SOLUTION KEY: Angle condition for linear triangles in a magnetic field, and the assumption of a single relaxation time

Problem. Electrons of charge −e carry current in a plane normal to B = B ẑ, with B > 0. The conductivity tensor is proportional to [[1, −b], [b, 1]], where b = μB and μ is the mobility at zero field.
(a) Derive the angle condition for non-positive off-diagonal element entries.
(b) Find where a single relaxation time enters.
(c) Derive the first correction when the time depends on energy.
(d) Evaluate it for a model semiconductor Hall bar at 77 K and 0.1 T.

Premises. The band is parabolic and isotropic with mass m, and the electrons are nondegenerate. Density, temperature and B are uniform, and the response is linear in the electric field E.

(a) Angle condition

Number the vertices 1, 2, 3 counterclockwise. Let A be the area, θ₃ the angle at vertex 3 and φᵢ the linear shape functions. The element matrix is Kᵢⱼ = ∫ ∇φᵢ · σ∇φⱼ dA, with σ = s [[1, −b], [b, 1]] and s > 0. The constant gradients satisfy

A ∇φ₁ · ∇φ₂ = −(cot θ₃)/2,
A (∇φ₁ × ∇φ₂)_z = 1/2.

The antisymmetric part of σ contributes −sb times the second quantity to K₁₂ and the opposite to K₂₁. Hence

K₁₂ = −(s/2)(cot θ₃ + b),
K₂₁ = −(s/2)(cot θ₃ − b).

Both are non-positive if and only if cot θ₃ ≥ |b|. Cyclic renumbering gives the same condition at the other two angles.

The angles of a triangle obey cot θ₁ cot θ₂ + cot θ₂ cot θ₃ + cot θ₃ cot θ₁ = 1. If every cotangent is at least |b|, each product is at least b², so 1 ≥ 3b². A suitable triangle therefore requires |b| ≤ 1/√3, and the equilateral triangle attains this bound.

(b) Where the assumption enters

Part (a) uses the ratio b of the tensor entries. The identification b = μB is a separate step, and it needs the transport model.

Write the distribution as f₀(ε) + v · g(ε), with ε the kinetic energy, v the velocity and τ(ε) the relaxation time. With ω = eB/m, the linearised Boltzmann equation gives

g = eτ f₀′ E + ωτ ẑ × g.

Its solution in the plane is

g = eτ f₀′ [[1, −ωτ], [ωτ, 1]] E / (1 + ω²τ²).

Now sum the current −e v (v · g) over all states. With x = ε/(kT), the average ⟨…⟩ has the normalised weight x^(3/2) e^(−x) / Γ(5/2). For electron density n,

σ = (ne²/m) [[P, −Q], [Q, P]],
P = ⟨τ/(1 + ω²τ²)⟩, Q = ⟨ωτ²/(1 + ω²τ²)⟩.

The tensor keeps its form, so part (a) holds with b replaced by β = Q/P. The mobility is μ = e⟨τ⟩/m, hence μB = ω⟨τ⟩. If τ is the same at all energies, Q/P = ωτ = μB. This is the step that uses the assumption.

(c) First correction

Let τ depend on energy, with finite averages up to ⟨τ⁴⟩. Then P = ⟨τ⟩ + O(ω²) and Q = ω⟨τ²⟩ + O(ω³), so to first order in B

β₁ = μB ⟨τ²⟩/⟨τ⟩² = μB (1 + V), V = (⟨τ²⟩ − ⟨τ⟩²)/⟨τ⟩².

The correction is the relative variance of the relaxation time. It is non-negative, so it tightens the condition to cot θ ≥ μB(1 + V) at this order.

For the assumed law τ = τ₀ x^(−1/2),

1 + V = Γ(5/2) Γ(3/2) / Γ(2)² = 3π/8.

(d) Size in the Hall bar

The assumed mobility is 3 m²/(V s) at 77 K; temperature enters through this value. It gives μB = 0.300. The first correction raises the ratio by 17.8 %, to β₁ = 0.353.

To check the higher orders, set a = ωτ₀ = (3√π/4) μB. Polynomial division of the integrands of P and Q gives

β = a [√π/2 − √π a² + πa³ exp(a²) erfc(a)] / [1 − a² + a⁴ exp(a²) E₁(a²)],

where E₁(z) = ∫ e^(−t)/t dt from z to ∞. The value is β = 0.333, which is 11.1 % above μB. The higher orders thus remove part of the first correction.

The full average starts close to the first correction at low field and falls increasingly below it as B grows, but stays above the single-time value throughout the range shown. The curves give the relative excess of β₁ and β over μB as a function of B, with the mobility held at 3 m²/(V s) and τ = τ₀ x^(−1/2).

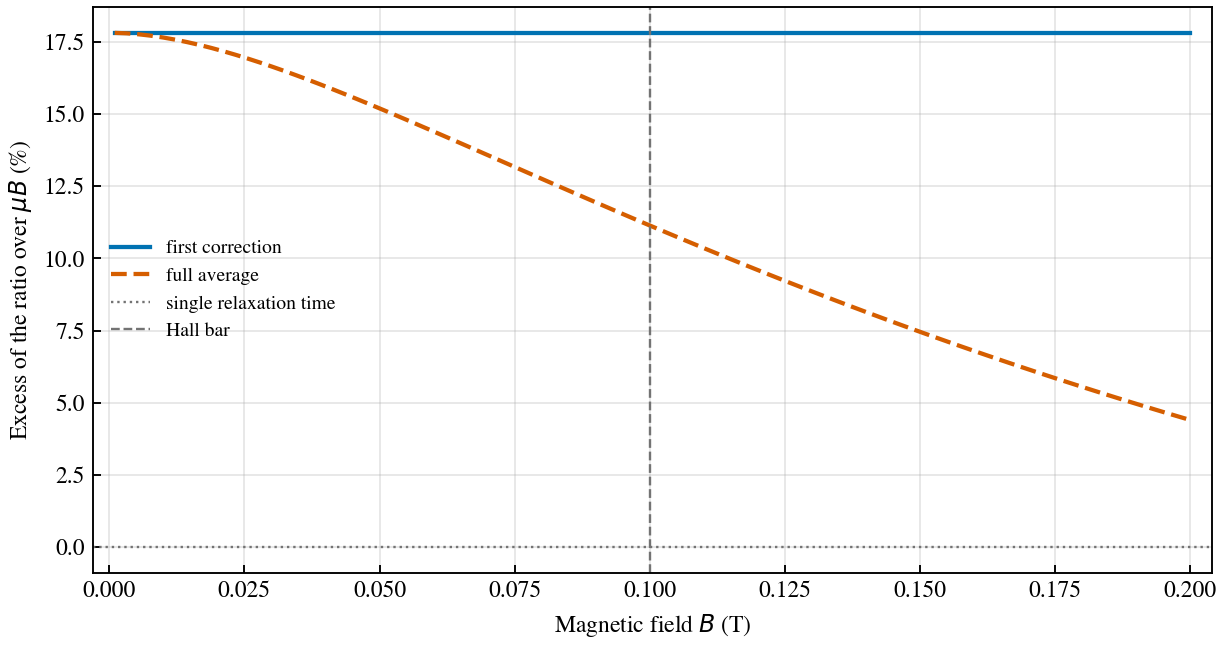

Largest permitted angle, arccot of the ratio:
• single relaxation time: 73.3°
• first correction: 70.5°
• full average: 71.6°

Take a triangle with θ₃ = 72.5°. The entry K₂₁, divided by the diagonal conductivity, is (β − cot θ₃)/2. It equals −0.00765 for a single relaxation time and 0.00906 for the full average. The sign changes, so this entry meets the sign condition with μB and violates it with β.

Final answer: the condition is cot θ ≥ |Q/P| at every angle. In this model Hall bar it lowers the largest permitted angle by 1.7° relative to the single-time condition.